Question: Does a molecule heated by hot electrons and cooled by cold gas have a single vibrational temperature?

I am writing a global model of an inductive N₂ plasma at 3 Pa. The electrons are Maxwellian at Tₑ, the gas is at a much lower temperature T, and both exchange vibrational quanta with the molecules. I treat the vibration as a harmonic ladder, with one-quantum rates proportional to v. Is the steady-state distribution a Boltzmann distribution, even though the two baths disagree about the temperature? If so, how does its temperature Tᵥ follow from Tₑ, T and the rate coefficients? And where would de-excitation at the reactor walls enter?

Answer:

Yes, it is a Boltzmann distribution. What gets averaged is the Boltzmann factor of one quantum, not the temperature:

exp(−θ/Tᵥ) = [nₑkₑ exp(−θ/Tₑ) + N q exp(−θ/T)] / (nₑkₑ + N q)

Here θ = ħω/kB is the vibrational quantum in kelvin, nₑ and N are the electron and molecule densities, and kₑ and q are the rate coefficients for the step 1 → 0 in collisions with electrons and with gas molecules. Walls at temperature T replace N q by N q + w, where w is the wall de-excitation frequency of the level v = 1. I carry w through the derivation; setting w = 0 gives the formula above.

PREMISES

(a) The levels v = 0, 1, 2, … are nondegenerate and equally spaced by ħω.

(b) Electrons, gas and walls each move a molecule by one quantum at a time. The downward frequency from level v is v times that from level 1.

(c) The electrons are Maxwellian at Tₑ. Translation and rotation of the gas, and the walls, are at T. These temperatures, nₑ and N are held constant.

(d) A gas collision leaves the partner's vibrational state unchanged, and q does not depend on that state.

(e) The populations are uniform in the reactor. Flow through the reactor and reactions that create or destroy molecules are left out.

(f) In an electron collision the molecule counts as infinitely heavy and at rest, and its rotational energy does not change.

STEP 1. Upward rates from electrons

Let σ↓(ε) be the cross section for 1 → 0 at electron energy ε. Averaging speed times cross section over the Maxwellian gives

kₑ = C ∫₀^∞ ε σ↓(ε) exp(−ε/kBTₑ) dε, with C = √(8/(πmₑ)) (kBTₑ)^(−3/2).

An electron that de-excites the molecule leaves with energy ε + ħω. Microscopic reversibility between two nondegenerate levels therefore reads

(ε + ħω) σ↑(ε + ħω) = ε σ↓(ε).

The excitation 0 → 1 has its threshold at ħω, so its coefficient is

kₑ↑ = C ∫_ħω^∞ ε′ σ↑(ε′) exp(−ε′/kBTₑ) dε′.

Substitute ε′ = ε + ħω. The lower limit becomes 0, the product ε′σ↑(ε′) becomes εσ↓(ε), and the exponential splits into exp(−ħω/kBTₑ) exp(−ε/kBTₑ). Hence

kₑ↑ = kₑ exp(−θ/Tₑ).

The shape of the cross section has dropped out. Because the spacing is the same everywhere, the argument applies to each neighbouring pair of levels. With premise (b), the step v+1 → v has the coefficient (v+1)kₑ, and its inverse v → v+1 has (v+1)kₑ exp(−θ/Tₑ).

STEP 2. Upward rates from gas and walls

Imagine the molecules in complete equilibrium with gas and walls at T. Detailed balance then requires each process to be balanced by its own inverse. For gas collisions between levels 0 and 1, with q↑ the upward coefficient and P(v) the fraction of molecules in level v,

N q P(1) = N q↑ P(0), and P(1)/P(0) = exp(−θ/T).

So q↑ = q exp(−θ/T). By premises (c) and (d), both coefficients depend on the translational and rotational state of the gas, which is at T, and not on the vibrational populations. The relation therefore survives when the vibration is out of equilibrium. The same argument gives the upward wall frequency w exp(−θ/T), and it again holds for each pair of levels with the common factor v+1.

STEP 3. Adding the baths

Collect the downward and upward frequencies between levels 1 and 0:

D = nₑkₑ + N q + w
U = nₑkₑ exp(−θ/Tₑ) + (N q + w) exp(−θ/T)

The net flow of molecules from level v to level v+1, per molecule of the gas, is

J(v) = (v+1) [U P(v) − D P(v+1)].

Level v gains from the flow below it and loses to the flow above it:

dP(v)/dt = J(v−1) − J(v), with J(−1) = 0,

because there is no level below v = 0.

STEP 4. The steady state

In the steady state, the equation for v = 0 gives J(0) = 0. The equation for v = 1 then gives J(1) = J(0) = 0, and so on up the ladder. Each flow vanishes separately, and since v+1 is not zero,

P(v+1)/P(v) = U/D ≡ x.

This ratio does not depend on v. Both exponentials in U are smaller than 1, so x < 1 and the geometric series can be normalised:

P(v) = (1 − x) xᵛ.

A Boltzmann distribution on this ladder has P(v+1)/P(v) = exp(−θ/Tᵥ). The steady state is therefore a Boltzmann distribution with

exp(−θ/Tᵥ) = U/D, or Tᵥ = θ / ln(D/U).

Written out,

exp(−θ/Tᵥ) = [nₑkₑ exp(−θ/Tₑ) + (N q + w) exp(−θ/T)] / (nₑkₑ + N q + w).

With w = 0 this is the formula at the top. ∎

Two consequences follow directly. First, x is a weighted mean of exp(−θ/Tₑ) and exp(−θ/T) with positive weights. Since exp(−θ/T) rises with T, Tᵥ lies between the gas and electron temperatures. Second, the factor v+1 cancelled because all baths share it. If the electron and gas rates grew differently with v, the ratio P(v+1)/P(v) would in general change from level to level, and no single Tᵥ would describe the ladder.

STEP 5. Exchange of quanta between molecules

Suppose two molecules can also swap a quantum: one goes v → v+1 while the other goes u → u−1. Take the rate as g(v+1)u P(v)P(u), the product of the two ladder factors. The levels are equally spaced, so no energy passes to translation and the inverse process has the same g. The net rate is

g(v+1)u [P(v)P(u) − P(v+1)P(u−1)].

For P(v) = (1 − x)xᵛ both products equal (1 − x)² x^(v+u), and the bracket vanishes. The distribution found above remains a steady state, with the same Tᵥ.

STEP 6. How fast it gets there

Let ⟨v⟩ = Σ v P(v) be the mean number of quanta per molecule. Each upward crossing adds one quantum, so for populations that fall off fast enough for v J(v) to vanish at large v,

d⟨v⟩/dt = Σ J(v) = U Σ (v+1)P(v) − D Σ (v+1)P(v+1).

The first sum is ⟨v⟩ + 1 and the second is ⟨v⟩. Therefore

d⟨v⟩/dt = U − (D − U)⟨v⟩.

The mean relaxes exponentially with time constant 1/(D − U) to ⟨v⟩ = U/(D − U) = x/(1 − x), which is the mean of the geometric distribution in Step 4. Swapping quanta conserves their number and leaves this equation unchanged.

NUMBERS FOR A PLASMA AT 3 Pa

I use a model diatomic gas in place of real N₂. All of the following parameters are assumed:

θ = 3400 K
T = 500 K for gas and walls
kBTₑ = 2.5 eV, so Tₑ = 2.90 × 10⁴ K
nₑ = 5 × 10¹⁰ cm⁻³
kₑ = 3 × 10⁻⁹ cm³ s⁻¹
q = 10⁻¹⁹ cm³ s⁻¹
w = 10 s⁻¹

The ideal gas law gives N = p/(kBT) = 4.35 × 10¹⁴ cm⁻³. The three downward frequencies are then

electrons: nₑkₑ = 150 s⁻¹
gas: N q = 4.35 × 10⁻⁵ s⁻¹
walls: w = 10 s⁻¹

The Boltzmann factors of the two temperatures are exp(−θ/Tₑ) = 0.889 and exp(−θ/T) = 0.00111. Inserting them gives

D = 160.0 s⁻¹
U = 133.4 s⁻¹
x = U/D = 0.8339
Tᵥ = θ/ln(D/U) = 1.87 × 10⁴ K

The mean number of quanta is ⟨v⟩ = 5.02, reached with a time constant of 37.6 ms.

To see what pulls Tᵥ below Tₑ, drop the upward term of gas and walls from U. Then U/D = exp(−θ/Tₑ)/(1 + r), with r = (N q + w)/(nₑkₑ), and taking the logarithm gives

θ/Tᵥ ≈ θ/Tₑ + ln(1 + r).

The two terms on the right are 0.117 and 0.0645. The dropped term changes Tᵥ by 8.6 K, so here gas and walls act almost entirely as a sink for quanta.

In this model that sink is the wall. With w = 0 the original two-bath formula puts Tᵥ just 0.072 K below Tₑ; with the assumed wall frequency Tᵥ is 1.03 × 10⁴ K below Tₑ.

The full Tᵥ is compared with the approximation θ/Tᵥ ≈ θ/Tₑ + ln(1 + r) as the wall frequency w varies, with all other parameters held at the values listed above. At the assumed w = 10 s⁻¹ the two curves are indistinguishable. At large w they part: the full result levels off at the gas and wall temperature T = 500 K, while the approximation, which has no upward term from gas and walls, falls below it.

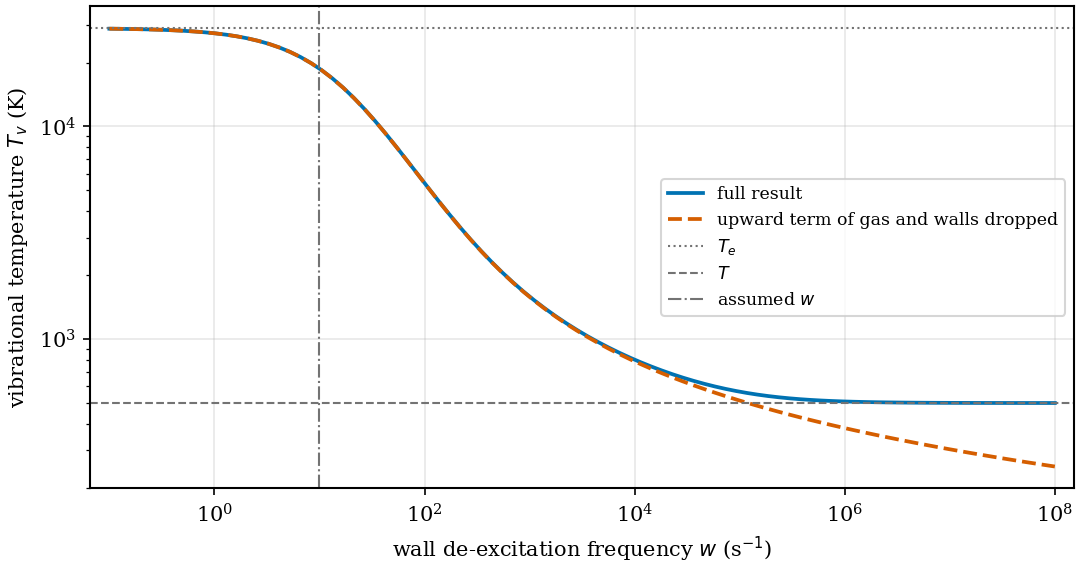

